# Homogeneous pressure drop of a uniformly heated boiling microchannel

Saturated liquid enters a heated horizontal channel at mass flux $G$ and leaves as a mixture of liquid and vapour with quality $x_e$. Evaporation raises the specific volume of the stream, and at fixed mass flux this raises its velocity. The pressure must therefore fall for two reasons: to balance wall friction and to accelerate the mixture. Both contributions follow from the balances of mass, energy and momentum.

## Premises and conventions

The axial coordinate $z$ runs from the inlet, $z=0$, to the outlet, $z=L$. The channel has constant cross-sectional area $A$, wetted perimeter $P$ and hydraulic diameter $D$, defined by $P/A=4/D$. The premises are as follows.

1. **Steady one-dimensional flow.** The mass flow rate $\dot m$ is independent of time, and pressure is uniform over each cross-section. The channel is straight and horizontal.
2. **Homogeneous flow.** Liquid and vapour move with one common velocity $u(z)$, uniform over the cross-section.
3. **Equilibrium.** Both phases are saturated and share one pressure and one temperature at each $z$. Capillary pressure differences are omitted.
4. **Constant properties.** The specific volumes $v_l$ and $v_v$ and the specific enthalpies $h_l$ and $h_v$ of the saturated phases are constants along the channel. The differences are $v_{lv}=v_v-v_l>0$ and $h_{lv}=h_v-h_l>0$.
5. **Uniform heating.** The fluid receives the heat $q'$ per unit length and time, with $q'$ constant. Axial heat conduction in the fluid and the change of kinetic energy are omitted from the energy balance.
6. **Constant friction factor.** The mean wall shear stress is $\tau_w=f\rho u^2/2$, where $\rho$ is the mixture density and $f$ is a constant Fanning factor. The Darcy factor is four times $f$ in this convention. Viscous normal stresses on the cross-sections are omitted.

The quality $x$ is the vapour fraction of the mass flow rate, with $0\le x\le 1$. The mass flux is $G=\dot m/A$. The pressure drop is counted positive when pressure falls along the flow:

$$
\Delta p=p(0)-p(L).
$$

It refers to the two end sections inside the channel, so entrance and exit losses are not part of it.

## Mass balance: the velocity of the mixture

In steady flow without mass transfer through the wall, $\dot m$ is the same at every cross-section. Since $A$ is constant, so is $G$.

The vapour carries the mass flow rate $x\dot m$ and the liquid carries $(1-x)\dot m$. Their volume flow rates add to

$$
\dot V=\dot m\left[(1-x)v_l+x v_v\right]=\dot m\,v,
\qquad
v=v_l+x v_{lv}. \tag{1}
$$

Both phases have velocity $u$, and together they fill the cross-section. Hence $\dot V=uA$, and

$$
u=\frac{\dot m v}{A}=Gv. \tag{2}
$$

It remains to show that the mixture density in the friction law is $1/v$. Let $\alpha$ be the fraction of the cross-section occupied by vapour. The vapour volume flow rate is $\alpha uA=x\dot m v_v$, so equation (2) gives

$$
\alpha=\frac{x v_v}{v},
\qquad
1-\alpha=\frac{(1-x)v_l}{v}.
$$

The density averaged over the cross-section is then

$$
\rho=\frac{\alpha}{v_v}+\frac{1-\alpha}{v_l}
=\frac{x}{v}+\frac{1-x}{v}
=\frac1v. \tag{3}
$$

## Energy balance: the quality along the channel

Consider the fluid between $z$ and $z+dz$. The wall is at rest, so wall shear does no work on this control volume. The channel is horizontal, so potential energy does not change. The steady energy balance, with axial conduction omitted, is

$$
\dot m\,\frac{d}{dz}\left(h+\frac{u^2}{2}\right)=q'. \tag{4}
$$

The enthalpy of the saturated mixture is $h=h_l+xh_{lv}$. Premise 5 removes the kinetic term, and premise 4 makes $h_l$ and $h_{lv}$ constant. Therefore

$$
\dot m h_{lv}\frac{dx}{dz}=q'.
$$

The right side is constant and $x(0)=0$. Integration gives

$$
x(z)=\frac{q'z}{\dot m h_{lv}}=x_e\frac{z}{L},
\qquad
x_e=\frac{Q}{\dot m h_{lv}},
\qquad
Q=q'L. \tag{5}
$$

The condition $x_e\le1$ requires $Q\le\dot m h_{lv}$. Substitution of equation (5) into equation (1) shows that the specific volume also rises linearly:

$$
v(z)=v_l+x_ev_{lv}\frac{z}{L}. \tag{6}
$$

The omitted kinetic term can be compared with the latent heat taken up between the inlet and a position of quality $x$. Since $u=Gv$, their ratio is

$$
K(x)=\frac{G^2(v^2-v_l^2)}{2xh_{lv}}
=\frac{G^2v_{lv}(2v_l+xv_{lv})}{2h_{lv}}. \tag{7}
$$

The second form follows from $v^2-v_l^2=(v-v_l)(v+v_l)=xv_{lv}(2v_l+xv_{lv})$. It increases with $x$, so the ratio is largest at the outlet.

## Momentum balance: the local pressure gradient

The same control volume has three axial forces. Pressure pushes forward with $pA$ at $z$ and backward with $(p+dp)A$ at $z+dz$. The wall exerts the backward force $\tau_wP\,dz$. Gravity has no axial component.

Because the velocity is uniform over a cross-section, the momentum flow rate is

$$
\int_A\rho_{\mathrm{loc}}u^2\,dA
=u\int_A\rho_{\mathrm{loc}}u\,dA
=\dot m u,
$$

where $\rho_{\mathrm{loc}}$ is the local density of whichever phase is present. In steady flow the net force equals the net outflow of momentum:

$$
pA-(p+dp)A-\tau_wP\,dz=\dot m\,du.
$$

Division by $A\,dz$, together with $P/A=4/D$ and $\dot m/A=G$, gives

$$
-\frac{dp}{dz}=\frac{4\tau_w}{D}+G\frac{du}{dz}. \tag{8}
$$

Equations (2) and (3) turn the friction law into

$$
\tau_w=\frac f2\,\frac1v\,(Gv)^2=\frac{fG^2v}{2}.
$$

Since $G$ is constant, $du/dz=G\,dv/dz$. Equation (8) becomes

$$
-\frac{dp}{dz}=\frac{2fG^2}{D}\,v+G^2\frac{dv}{dz}. \tag{9}
$$

The first term is the frictional gradient. The second is the accelerational gradient, which is positive here because $v$ grows along the heated channel.

## Integration over the channel

Insert equation (6) into equation (9):

$$
-\frac{dp}{dz}
=\frac{2fG^2}{D}\left(v_l+x_ev_{lv}\frac zL\right)
+\frac{G^2x_ev_{lv}}{L}.
$$

Integration from the inlet to $z$ gives the pressure profile

$$
p(0)-p(z)=\frac{2fG^2}{D}\left(v_lz+\frac{x_ev_{lv}z^2}{2L}\right)
+G^2x_ev_{lv}\frac zL. \tag{10}
$$

At $z=L$ this is the required result:

$$
\boxed{\;
\Delta p=\frac{2fG^2L}{D}\left[v_l+\frac{x_e}{2}(v_v-v_l)\right]
+G^2x_e(v_v-v_l)
\;} \tag{11}
$$

The factor $1/2$ in the bracket is the length average of a linearly rising quality. It does not appear in the last term, because acceleration depends on the difference between the end velocities. For $x_e=0$, equation (11) reduces to the liquid drop $2fG^2Lv_l/D$.

Write $\Delta p_f$ for the first term and $\Delta p_a$ for the second. Their ratio is

$$
\frac{\Delta p_a}{\Delta p_f}
=\frac{D}{fL}\,
\frac{x_ev_{lv}/2}{v_l+x_ev_{lv}/2}
<\frac{D}{fL}. \tag{12}
$$

The inequality holds because $v_l>0$. Thus a channel with $fL>D$ has a frictional drop larger than its accelerational drop, whatever the outlet quality.

## Where the heat enters

A chip with a hot spot supplies heat nonuniformly. Let $q'(z)\ge0$ vary along the channel while all other premises stay in force. The energy balance now gives

$$
x(z)=\frac{1}{\dot m h_{lv}}\int_0^zq'(s)\,ds.
$$

Integrating equation (9) with $v=v_l+x(z)v_{lv}$ yields

$$
\Delta p=\frac{2fG^2L}{D}\left(v_l+\bar x v_{lv}\right)+G^2x_ev_{lv},
\qquad
\bar x=\frac1L\int_0^Lx(z)\,dz. \tag{13}
$$

To find $\bar x$, exchange the order of integration. Heat supplied at $s$ contributes to the quality at all positions from $s$ to $L$, so

$$
\bar x=\frac{1}{L\dot m h_{lv}}\int_0^L(L-s)q'(s)\,ds
=x_e\left(1-\frac{z_q}{L}\right),
\qquad
z_q=\frac1Q\int_0^Ls\,q'(s)\,ds. \tag{14}
$$

Here $Q=\int_0^Lq'(s)\,ds$ is the total heat rate and $z_q$ is the centroid of the heat input. Uniform heating has $z_q=L/2$, which restores equation (11). At fixed $G$ and $Q$, moving the centroid towards the inlet raises the frictional drop, since the mean quality $\bar x$ then rises. The accelerational drop does not change.

## Flow at a prescribed heat load

Return to uniform heating. When $Q$ is prescribed, $x_e$ changes with $G$. The vapour mass flux at the outlet,

$$
G_v=Gx_e=\frac{Q}{Ah_{lv}},
$$

does not. Substituting $x_e=G_v/G$ into equation (11) gives

$$
\Delta p=aG^2+bG_vG,
\qquad
a=\frac{2fLv_l}{D},
\qquad
b=v_{lv}\left(1+\frac{fL}{D}\right). \tag{15}
$$

At fixed $Q$ the slope is $\partial\Delta p/\partial G=2aG+bG_v>0$. Each value of $\Delta p$ therefore corresponds to one positive mass flux,

$$
G=\frac{-bG_v+\sqrt{b^2G_v^2+4\,\Delta p\,a}}{2a}, \tag{16}
$$

which is admissible if $G\ge G_v$, the condition $x_e\le1$.

Now let parallel channels of equal geometry connect the same two headers. Each header has a uniform pressure, and pressure changes at the channel entrances and exits are omitted, so the channels share $\Delta p$. Differentiating equation (15) at constant $\Delta p$ gives

$$
\frac{dG}{dG_v}=-\frac{bG}{2aG+bG_v}<0. \tag{17}
$$

A channel with a larger heat load receives a smaller mass flux. Its outlet quality $G_v/G$ rises for both reasons: the numerator grows and the denominator falls.

## Numerical illustration: a channel in a copper cold plate

Consider one of several parallel rectangular channels cut into a copper cold plate. The coolant is a model refrigerant that takes the place of R134a. Its constant properties are assumed, so the results belong to the model.

The channel is 0.5 mm wide, 1 mm deep and 40 mm long. The mass flux is 400 kg/(m² s), and the heat delivered uniformly along this channel is 15 W. The assumed saturation properties are $v_l=$ 0.85 cm³/g, $v_v=$ 25 cm³/g and $h_{lv}=$ 170 J/g. The assumed Fanning factor is $f=$ 0.008.

**Geometry and quality.** For width $w$ and depth $d$, the hydraulic diameter is $D=2wd/(w+d)=$ 0.667 mm. The mass flow rate is $\dot m=Gwd=$ 0.200 g/s. Equation (5) gives

$$
x_e=\frac{Q}{\dot m h_{lv}},
$$

with the value 0.441. By equation (2), the velocity rises from 0.340 m/s at the inlet to 4.60 m/s at the outlet.

**Pressure drop.** The two terms of equation (11) and their sum are:

| Contribution | Value (Pa) |
|---|---:|
| Friction, $\Delta p_f$ | 949 |
| Acceleration, $\Delta p_a$ | 1700 |
| Total, $\Delta p$ | 2650 |

Acceleration is the larger contribution in this channel. The ratio $\Delta p_a/\Delta p_f$ is 1.80, below the bound $D/(fL)=$ 2.08 from equation (12).

**Kinetic energy.** Equation (7) gives $K(x_e)=$ 1.4 × 10⁻⁴. The kinetic term omitted from the energy balance is thus less than one thousandth of the latent heat taken up, although the same acceleration supplies the larger part of the pressure drop.

**A more strongly heated neighbour.** Suppose that a neighbouring channel of the same geometry receives 18 W at the same total pressure drop, with the same saturated inlet state and friction factor. Equation (16) gives it a mass flux of 338 kg/(m² s). Its outlet quality is 0.626, compared with 0.441 in the first channel. The stronger heating has reduced the coolant supply to the channel, as equation (17) requires.

How much heat can a channel take at this shared pressure drop before all its coolant evaporates? The plot shows the mass flux $G$ from equation (16) and the outlet vapour flux $G_v$ against the heat load $Q$, with $\Delta p$ held at 2650 Pa and the geometry, fluid properties and friction factor of the example. As $Q$ rises, $G$ falls and $G_v$ grows, until they meet at 22.9 W, where $x_e=1$ and the range of equation (16) ends.

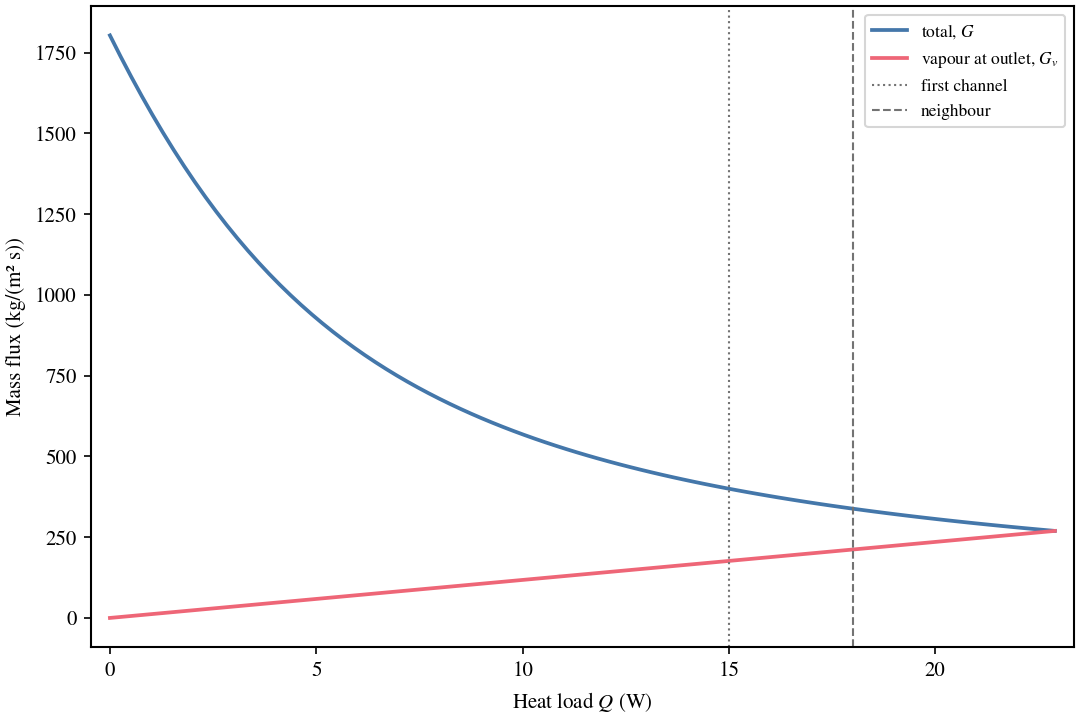

